# Reading an etch rate from fringes

**Student:** I have a table of fringe readings. What can I infer from it?

**Lecturer:** The etch rate, the fringe amplitude, the noise, and the error of the rate. The readings were made for this exercise and rounded to three decimals. A model SiO2 film is etched at a constant rate $R$ and monitored at normal incidence with $\lambda=$ 633 nm. Its assumed refractive index is $n=$ 1.5. There are $N=$ 32 samples, spaced by $\Delta t=$ 10 s. The known offset has been subtracted, and the result divided by that offset. Read each row from left to right:

| First $k$ | +0 | +1 | +2 | +3 | +4 | +5 | +6 | +7 |
|---|---|---|---|---|---|---|---|---|
| 0 | 0.400 | 0.077 | -0.324 | -0.323 | 0.063 | 0.389 | 0.236 | -0.233 |
| 8 | -0.388 | -0.070 | 0.324 | 0.335 | -0.081 | -0.375 | -0.232 | 0.217 |
| 16 | 0.400 | 0.078 | -0.347 | -0.319 | 0.087 | 0.384 | 0.216 | -0.221 |
| 24 | -0.409 | -0.060 | 0.341 | 0.322 | -0.077 | -0.397 | -0.219 | 0.239 |

**Student:** What connects these to a rate?

**Lecturer:** Take two-beam interference. The path difference in a film of thickness $d$ is $2nd$, so the phase is $4\pi nd/\lambda$. Thinning at rate $R$ changes it per sample by the magnitude

$$\theta=\frac{4\pi nR\,\Delta t}{\lambda}.$$

Number the samples from the middle of the run, $m=k-(N-1)/2$, and write

$$y_m=a\cos\theta m+b\sin\theta m+e_m,\qquad A=\sqrt{a^2+b^2}.$$

Here $A$ is half the peak-to-peak swing, and the ratio of $a$ to $b$ carries the unknown phase. The $e_m$ are independent Gaussian errors with mean zero and standard deviation $s$.

**Student:** A cosine can't tell $\theta$ from $2\pi-\theta$.

**Lecturer:** So we need a premise: $0<\theta<\pi$. Then there is at most one zero crossing per sampling interval. The table has 12 sign changes, the first between $k=1$ and 2, the last between $k=30$ and 31. The phase advances by $11\pi$ between those crossings, over 28 to 30 intervals. Provided noise flips no sign, $11\pi/30<\theta<11\pi/28$.

**Student:** And inside that range?

**Lecturer:** Least squares. The sums of $\cos\theta m\sin\theta m$ cancel in pairs $\pm m$, so $a$ and $b$ separate:

$$a=\frac{\sum y_m\cos\theta m}{C},\quad b=\frac{\sum y_m\sin\theta m}{S},\quad C,S=\frac12\left(N\pm\frac{\sin N\theta}{\sin\theta}\right),$$

with the plus sign for $C$. The residual sum of squares is $\sum y_m^2-Q$, where $Q=Ca^2+Sb^2$. Maximising $Q(\theta)$ in the range gives $\theta=$ 1.1796 rad and $A=$ 0.400. Hence

$$R=\frac{\lambda\theta}{4\pi n\,\Delta t}=\text{3.9612 nm/s}.$$

Three parameters were fitted, so to first order in the noise $s^2$ is estimated by the residual sum divided by $N-3$. This gives $s=$ 0.00935. The smallest magnitude in the table, 0.060, exceeds $5s$, which supports the sign premise.

How clearly do the readings single out one $\theta$ between the limits set by the sign changes? The plot shows $Q/\sum y_m^2$, the share of the sum of squares that the fit accounts for, against a trial $\theta$, with the readings of the table held fixed and $a$ and $b$ refitted at each $\theta$. Between the two marked limits there is a single maximum, at $\theta=$ 1.1796 rad, and the share falls to 0.93 at the lower limit and 0.78 at the upper one.

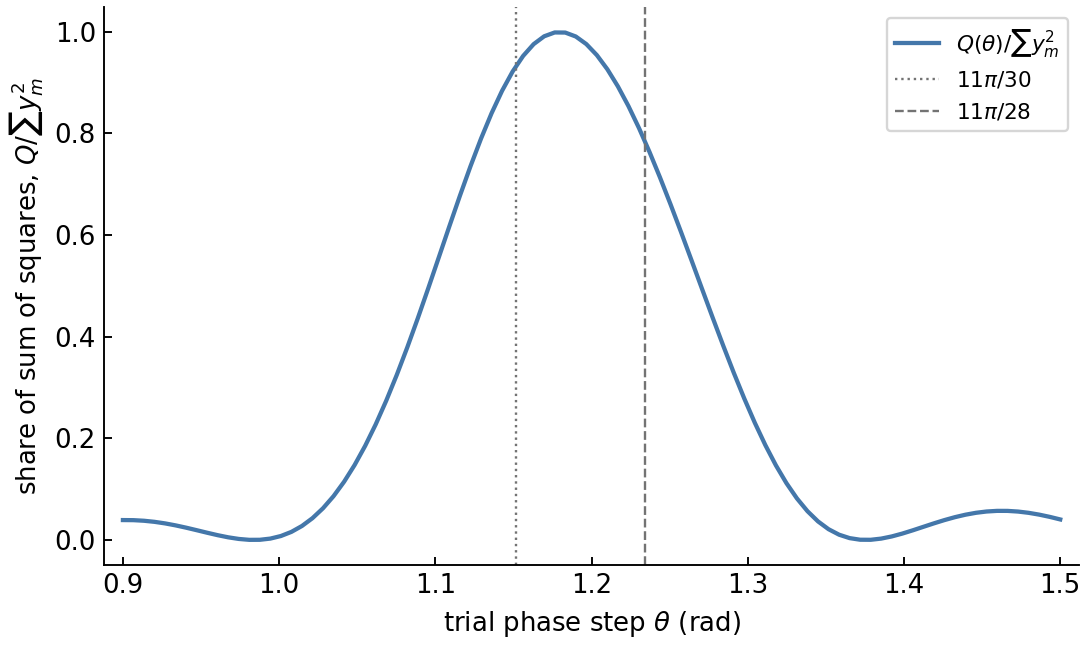

**Student:** Four decimals on $R$? Each reading is much noisier than that.

**Lecturer:** Follow the errors. The derivative of the model with respect to $\theta$ is

$$g_m=m(b\cos\theta m-a\sin\theta m).$$

The derivatives with respect to $a$ and $b$ are $\cos\theta m$ and $\sin\theta m$. Eliminating $a$ and $b$ from the information matrix leaves $F/s^2$ for $\theta$, with

$$F=\frac{A^2N(N^2-1)}{24}+\frac{b^2-a^2}{2}P-\frac{T^2}{4}\left(\frac{a^2}{C}+\frac{b^2}{S}\right),$$

where $P=\sum m^2\cos2\theta m$ and $T=\sum m\sin2\theta m$.

**Student:** You're about to drop $P$ and $T$. Why may you?

**Lecturer:** Fix $\theta$ between 0 and $\pi$ and let $N$ grow, so that the run covers many fringes. Partial sums of $e^{2i\theta m}$ are bounded in magnitude by $1/\sin\theta$. Summation by parts then makes $P$ at most of order $N^2$ and $T$ at most of order $N$. The three terms of $F$ are of order $N^3$, at most $N^2$ and at most $N$. So $F\to A^2N^3/24$ in leading order, and the Cramér–Rao theorem gives, for unbiased estimators,

$$\boxed{\operatorname{sd}(R)\ge\frac{\lambda}{4\pi n\,\Delta t}\,\frac{\sqrt{24}\,s}{A\,N^{3/2}}}$$

With the fitted $A$ and $s$, the right side is 0.00213 nm/s. Inverting the full three-parameter matrix for this run gives 0.00214 nm/s, which agrees within 2 percent.

**Student:** That's a floor. Does our fit reach it?

**Lecturer:** To first order in the noise, yes. Linearised least squares has covariance $s^2$ times the inverse of the same matrix. At leading order in $N$,

$$\delta\theta=\frac{24}{A^2N^3}\sum_m g_me_m.$$

Test it: raise the reading at $k=1$ by 0.01 and refit. The rate moves by 8.99 × 10⁻⁴ nm/s; the formula predicts 8.73 × 10⁻⁴ nm/s.

**Student:** Would knowing the phase at the first sample help?

**Lecturer:** Yes. The weight $\sum m^2\simeq N^3/12$ becomes $\sum k^2\simeq N^3/3$. The information grows fourfold, so the bound halves.

**Student:** But you assumed the index!

**Lecturer:** And that error doesn't average out. At fixed $\theta$, $R\propto1/n$. If the true index were 1 percent higher, the inferred rate should be lower by 0.0392 nm/s, more than the noise bound. The bound covers random reading errors at given $\lambda$, $n$ and $\Delta t$.